# Layer thickness and solids limit of a ceria concentrate from three viscosity readings

I want two things from a model ceria concentrate whose particles carry a polyacrylate layer: the thickness of that layer, and the largest ceria volume fraction that keeps the slurry within a specified viscosity. The data are relative viscosities at known solids loading. The layer thickness and the packing limit are both unknown at the start.

## Data

The readings below were made for this exercise and rounded as laboratory data are. The relative viscosity $N$ is the slurry viscosity divided by that of the suspending liquid at the same temperature. The loading $\phi$ counts the ceria cores alone, as a fraction of the total volume.

| Reading | Core volume fraction $\phi_i$ | Relative viscosity $N_i$ |
|---|---|---|
| 1 | 0.150 | 1.92 |
| 2 | 0.350 | 12.5 |
| 3 | 0.260 | 4.09 |

The core radius is given as $a=$ 40 nm with a standard error of 1 nm. The other standard errors, also given, are relative ones:

- $s_N=$ 0.010 for each viscosity ratio, independent between readings;
- $s_\phi=$ 0.005 for each loading, independent between readings;
- $s_c=$ 0.005 for a scale factor common to all loadings.

The specification is $N_*=$ 8. I use readings 1 and 2 to find the parameters and keep reading 3 as a test.

## Model

My premises are equal spherical cores, a layer of uniform thickness $\delta$ that no liquid flows through, a Newtonian slurry, and the Krieger-Dougherty law for the coated spheres. A coated sphere occupies more volume than its core by the factor

$$k=\left(1+\frac{\delta}{a}\right)^3 ,$$

so the effective volume fraction is $k\phi$. With the packing limit $\phi_m$ and Einstein's coefficient $5/2$ for rigid spheres,

$$N=\left(1-\frac{k\phi}{\phi_m}\right)^{-5\phi_m/2},\qquad 0\le k\phi<\phi_m .$$

For small $\phi$ this gives $\ln N\to \tfrac52 k\phi$, which is Einstein's slope for the coated spheres.

I raise both sides to the power $-2/(5\phi_m)$ and solve for the loading:

$$\phi=\frac{\phi_m\left[1-N^{-2/(5\phi_m)}\right]}{(1+\delta/a)^3}.$$

Since $N$ rises with $\phi$ over the whole allowed interval, every smaller loading has a smaller viscosity. The loading at $N=N_*$ is therefore the maximum that meets the specification.

## Solving for the two parameters

I write $y=\ln N$ and $u=2/(5\phi_m)$. Each reading then obeys

$$k\phi_i=\phi_m\left(1-e^{-uy_i}\right).$$

Dividing reading 2 by reading 1 removes $k$:

$$\frac{\phi_2}{\phi_1}=R(u)=\frac{1-e^{-uy_2}}{1-e^{-uy_1}} .$$

Before solving I want to know whether there is one root. Define

$$h(x)=\frac{x}{e^x-1}.$$

Then

$$\frac{d\ln R}{du}=\frac{h(uy_2)-h(uy_1)}{u}.$$

The derivative of $h$ is

$$h'(x)=\frac{e^x-1-xe^x}{(e^x-1)^2}.$$

Its numerator vanishes at $x=0$ and has the derivative $-xe^x$, so it is negative for $x>0$. Hence $h$ falls with $x$, and $R$ falls with $u$ because $y_2>y_1$. Its limits are $y_2/y_1$ for $u\to0$ and 1 for $u\to\infty$. There is one positive root if, and only if,

$$1<\frac{\phi_2}{\phi_1}<\frac{y_2}{y_1}.$$

My data give 2.33 for the loading ratio and 3.87 for the ratio of logarithms, so the condition is met. The root is

$$\phi_m=0.615.$$

Reading 1 then supplies the volume factor,

$$k=\frac{\phi_m(1-e^{-uy_1})}{\phi_1}=1.42,$$

and the thickness follows from

$$\delta=a\left(k^{1/3}-1\right)=4.94\ \text{nm}.$$

Substituting these parameters into the forward law returns $N_2$ at $\phi_2$, as it must.

At the specified viscosity the maximum core fraction is

$$\phi_*=\frac{\phi_m\left(1-N_*^{-2/(5\phi_m)}\right)}{k}=0.322.$$

The coated spheres then fill a fraction $k\phi_*=$ 0.456 of the slurry. The difference between these two fractions, 0.134, is the volume taken by the layers.

## How the data errors reach the parameters

I count errors as recorded minus true values. Let $\nu_i$ be the relative error of $N_i$, so that $dy_i=\nu_i$ to first order, and let $\varepsilon_i$ be the relative error of $\phi_i$. The logarithm of the equation for one reading is

$$\ln\phi_i+\ln k=\ln\phi_m+\ln\left(1-e^{-uy_i}\right).$$

With $h_i=h(uy_i)$, the two derivatives of the right side are

$$\frac{\partial}{\partial y_i}=\frac{h_i}{y_i}\equiv A_i,\qquad \frac{\partial}{\partial\ln\phi_m}=1-h_i .$$

The second derivative includes the change of $u$, which is inversely proportional to $\phi_m$. I collect the data errors of one reading in

$$e_i=A_i\nu_i-\varepsilon_i ,$$

and obtain two linear equations:

$$\frac{dk}{k}=e_i+(1-h_i)\frac{d\phi_m}{\phi_m},\qquad i=1,2.$$

Subtracting them, with $D=h_1-h_2>0$, gives

$$\frac{d\phi_m}{\phi_m}=\frac{e_1-e_2}{D}.$$

Putting this back gives

$$\frac{dk}{k}=\frac{(1-h_2)e_1-(1-h_1)e_2}{D}.$$

Both errors carry the divisor $D$. If the two readings approach each other, $D$ goes to zero and independent errors are amplified without bound. Here $D=$ 0.409.

The factor $A_i=u/(e^{uy_i}-1)$ falls as the viscosity rises. It is 1.23 for reading 1 and 0.156 for reading 2. The same percentage error in viscosity therefore does more harm in the dilute reading.

### Standard errors

The independent parts of $e_1$ and $e_2$ have variances

$$\sigma_i^2=A_i^2s_N^2+s_\phi^2 .$$

The common scale error needs separate treatment. If all loadings are recorded too high by a relative amount $c$, then $e_1=e_2=-c$. The formulas give $d\phi_m=0$ and $dk/k=-c$. A wrong scale leaves the packing limit alone and goes wholly into the layer.

Adding independent variances, I have

$$\left(\frac{s_{\phi_m}}{\phi_m}\right)^2=\frac{\sigma_1^2+\sigma_2^2}{D^2},$$

$$\left(\frac{s_k}{k}\right)^2=\frac{(1-h_2)^2\sigma_1^2+(1-h_1)^2\sigma_2^2}{D^2}+s_c^2 .$$

The relative standard errors are 3.5 % for $\phi_m$ and 2.0 % for $k$.

For the thickness I differentiate $\delta=a(k^{1/3}-1)$:

$$\frac{d\delta}{\delta}=\frac{da}{a}+\frac{a+\delta}{3\delta}\frac{dk}{k}.$$

The factor before $dk/k$ is 3.03. A thin layer on a large core makes it large, because the layer is then found from a small difference between $k^{1/3}$ and 1. With an independent radius error the result is

$$\delta=4.94\pm0.33\ \text{nm},\qquad \phi_m=0.615\pm0.022.$$

These are single standard errors.

To check the linear step at the actual size of an error, I raise $N_1$ by one standard error and solve the ratio equation again. The new root is 0.6342; the linear formula predicts 0.6339. They differ by less than a tenth of the standard error of $\phi_m$.

## Why the loading is known better than the parameters

The error of the maximum loading follows from

$$\frac{d\phi_*}{\phi_*}=(1-h_*)\frac{d\phi_m}{\phi_m}-\frac{dk}{k},\qquad h_*=h(u\ln N_*),$$

where the specified $N_*$ has no error. I insert the two parameter errors and define

$$w=\frac{h_1-h_*}{h_1-h_2}.$$

The terms combine into

$$\frac{d\phi_*}{\phi_*}=-(1-w)e_1-we_2 .$$

This is a weighted mean of the two reading errors, with reversed sign. Since $h$ is monotonic, $0<w<1$ whenever $N_*$ lies between $N_1$ and $N_2$. The divisor $D$ no longer amplifies anything. Outside that interval one weight is negative and the other exceeds 1, so extrapolation brings amplification back.

For my specification $w=$ 0.810, and reading 2 carries most of the weight. Including the common scale error,

$$\left(\frac{s_{\phi_*}}{\phi_*}\right)^2=(1-w)^2\sigma_1^2+w^2\sigma_2^2+s_c^2 ,$$

which gives

$$\phi_*=0.322\pm0.0023.$$

The relative error is 0.70 %, smaller than that of either $\phi_m$ or $k$. The reason is their correlation. Their covariance, in relative terms, is

$$\frac{(1-h_2)\sigma_1^2+(1-h_1)\sigma_2^2}{D^2}>0,$$

and the correlation coefficient is 0.940. An overestimated packing limit comes with an overestimated layer, and the two act on $\phi_*$ in opposite directions. Had I treated the parameters as independent, I would have obtained 2.8 % instead.

The relative standard error of $\phi_*$ has its minimum between the two fitted readings, marked by points, and rises on either side, whereas the error computed without the correlation keeps growing with $N_*$. Both curves are drawn against the specified viscosity, with readings 1 and 2 and all data errors held fixed, and include the common scale error.

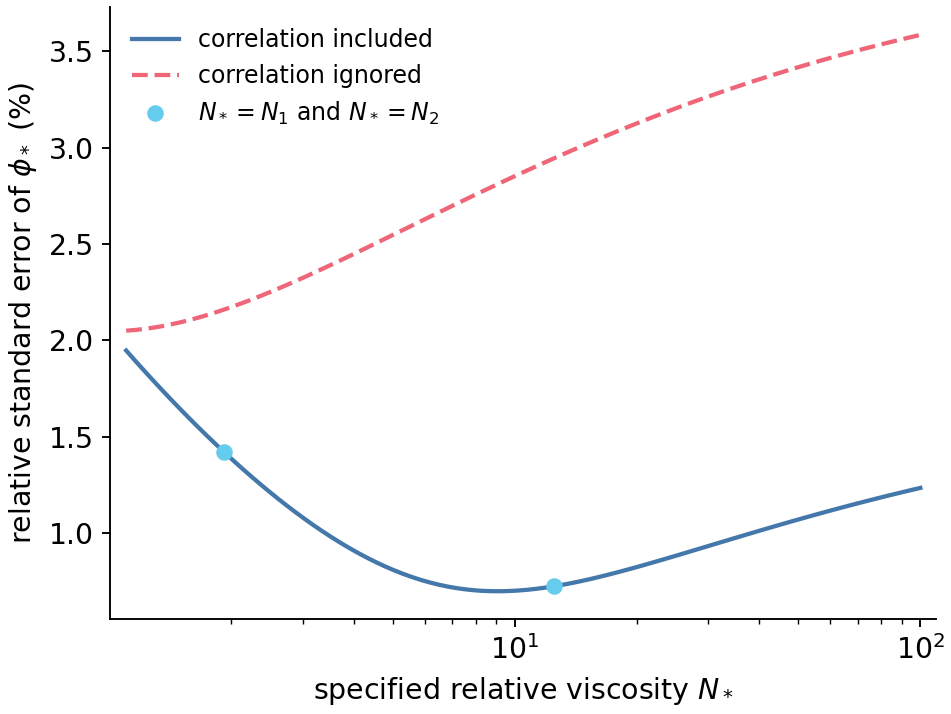

The core radius does not enter $\phi_*$ for this concentrate. The readings fix $k$ directly, and $a$ is needed only to turn $k$ into a thickness.

## Testing with reading 3

Reading 3 has not been used so far. From its viscosity alone the fitted model gives a loading of 0.2603, against the recorded 0.260. The relative difference is 0.12 %.

To judge it I need the error of the difference. With $w_3=(h_1-h_3)/D$ and $e_3=A_3\nu_3-\varepsilon_3$, the relative error is

$$e_3-(1-w_3)e_1-w_3e_2 .$$

A common scale error cancels here, since it shifts the predicted and recorded loadings equally. The standard error is

$$\sqrt{\sigma_3^2+(1-w_3)^2\sigma_1^2+w_3^2\sigma_2^2},$$

or 1.0 %. The difference is smaller than this, so reading 3 agrees with the model within its errors.

## Setting a loading with a margin

Suppose I prepare the next concentrate from the same cores and layer, and record its loading on the same scale as the data. A scale error $c$ makes my inferred $\phi_*$ too high by the relative amount $c$, but it makes the new recorded loading too high by the same amount. The two cancel, and I can drop $s_c$:

$$s_{\rm rec}=\sqrt{(1-w)^2\sigma_1^2+w^2\sigma_2^2}=0.49\ \% .$$

I assume Gaussian errors and no further independent error in preparing the new batch. Setting the loading two standard errors low gives

$$\phi_{\rm set}=\phi_*(1-2s_{\rm rec})=0.319.$$

The probability that this loading exceeds the true limit is then $\tfrac12\operatorname{erfc}(\sqrt2)$, or 2.3 %.

## Carrying the layer to a larger core

Now I take cores of radius $a'=$ 60 nm, given without error, and suppose that $\delta$ and $\phi_m$ stay the same. The volume factor becomes $k'=(1+\delta/a')^3=$ 1.27, and the limit at the same $N_*$ becomes

$$\phi_*'=\frac{\phi_*k}{k'}=0.360.$$

The larger core permits more ceria because the layer takes a smaller share of each coated sphere.

The errors no longer combine in the same way. From the error of $\delta$,

$$\frac{dk'}{k'}=\rho\frac{dk}{k}+\frac{3\delta}{a'+\delta}\frac{da}{a},\qquad \rho=\frac{a+\delta}{a'+\delta}.$$

The relative error of the new limit is therefore

$$\frac{d\phi_*'}{\phi_*'}=C_1e_1+C_2e_2-\frac{3\delta}{a'+\delta}\frac{da}{a},$$

with

$$C_1=\frac{(1-h_*)-\rho(1-h_2)}{D},\qquad C_2=\frac{\rho(1-h_1)-(1-h_*)}{D}.$$

For $\rho=1$ these coefficients return to $-(1-w)$ and $-w$. A common scale error contributes $-(C_1+C_2)c=\rho c$. Adding the variances gives a relative standard error of 0.91 %, larger than the 0.70 % for the measured concentrate. The radius error has entered, since the thickness had to be extracted before it could be moved to another core.

## Recovery of the hidden parameters

The readings were generated from an assumed layer of 5 nm and an assumed packing limit of 0.62, then rounded to three figures. Both inferred values lie within one standard error of these inputs. The thickness, packing limit and loadings found here belong to this model concentrate.